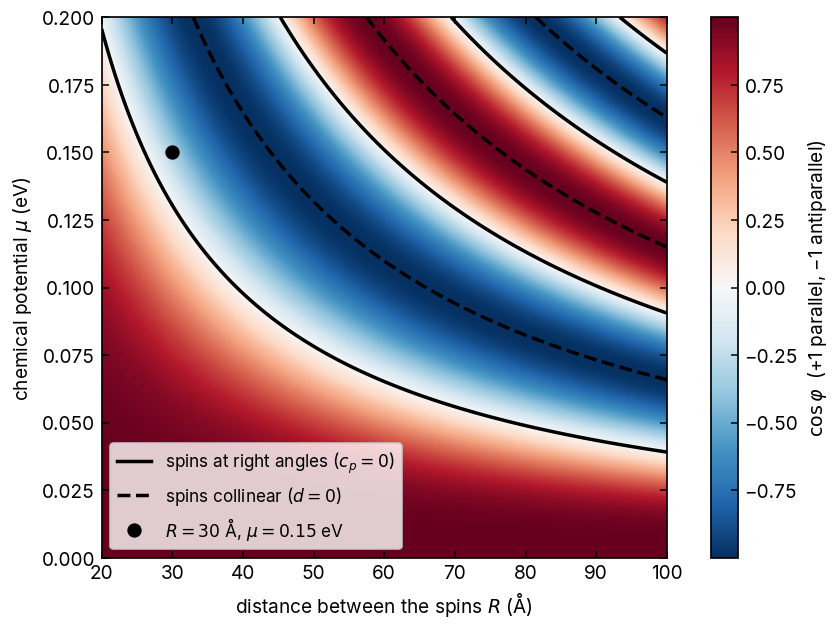

**Exercise**

Two classical spins sit a distance $R$ apart on a surface whose electrons form an ideal Dirac cone, $\varepsilon=\pm\hbar vk$. The electrons couple the spins. The map shows the angle $\varphi$ between them in the arrangement of lowest energy, with both spins kept in the plane spanned by the line joining them and the surface normal. It was calculated to second order in the exchange with the electrons, at zero temperature. Band curvature is left out; on a real surface it can shift these angles appreciably.

1. Follow the lowest solid curve from $R=50$ Å to $R=100$ Å. Which combination of $\mu$ and $R$ stays fixed, and why?
2. At large $k_FR$ the coupling that favours parallel or antiparallel spins oscillates as $\sin(2k_FR)$. Use the right edge of the map to find $\hbar v$.
3. A second ideal surface has $\hbar v=5$ eV Å, and its spins are 200 Å apart. A gate raises $\mu$ from 0 to 0.10 eV. At which $\mu$ are the spins exactly antiparallel? How often do they pass through a right angle, and how do they stand at the end?

**Solution**

**1.** The curve passes through about 0.078 eV at 50 Å and 0.039 eV at 100 Å. Both give $\mu R\approx3.9$ eV Å, so the product is fixed. A linear band brings no length of its own: the only lengths are $R$ and $1/k_F=\hbar v/\mu$. The angle, being a pure number set by ratios of couplings, can depend only on

$$k_FR=\frac{\mu R}{\hbar v}.$$

**2.** Zeros of $\sin(2k_FR)$ are spaced by $\Delta(k_FR)=\pi/2$. The spacing rule holds best high on the edge, so take the upper three solid curves, at about 0.091, 0.139 and 0.187 eV. Their mean spacing is 0.048 eV, and

$$\hbar v=\frac{2R\,\Delta\mu}{\pi}=\frac{2\times100\times0.048}{\pi}\approx3.1\ \text{eV Å}.$$

The map was calculated with 3.0 eV Å, which is used below. The lowest gap, about 0.052 eV, would have given 3.3 eV Å: there $k_FR$ is still too small for the rule.

**3.** The new pair lies outside the map, but equal $k_FR$ means equal angle. Its partner on the right edge has

$$\mu_{\text{map}}=\mu\,\frac{3}{5}\,\frac{200}{100}=1.2\,\mu .$$

The gate sweep therefore becomes a climb up the right edge from 0 to 0.12 eV.

- The climb meets one dashed curve inside a blue band, at about 0.066 eV. The spins are antiparallel at $\mu\approx0.066/1.2=0.055$ eV.
- It crosses two solid curves, so the spins pass through a right angle twice, at $\mu\approx0.033$ and 0.076 eV.
- It ends just above the dashed curve in the red band. The spins have passed through exact parallel alignment and are slightly canted again.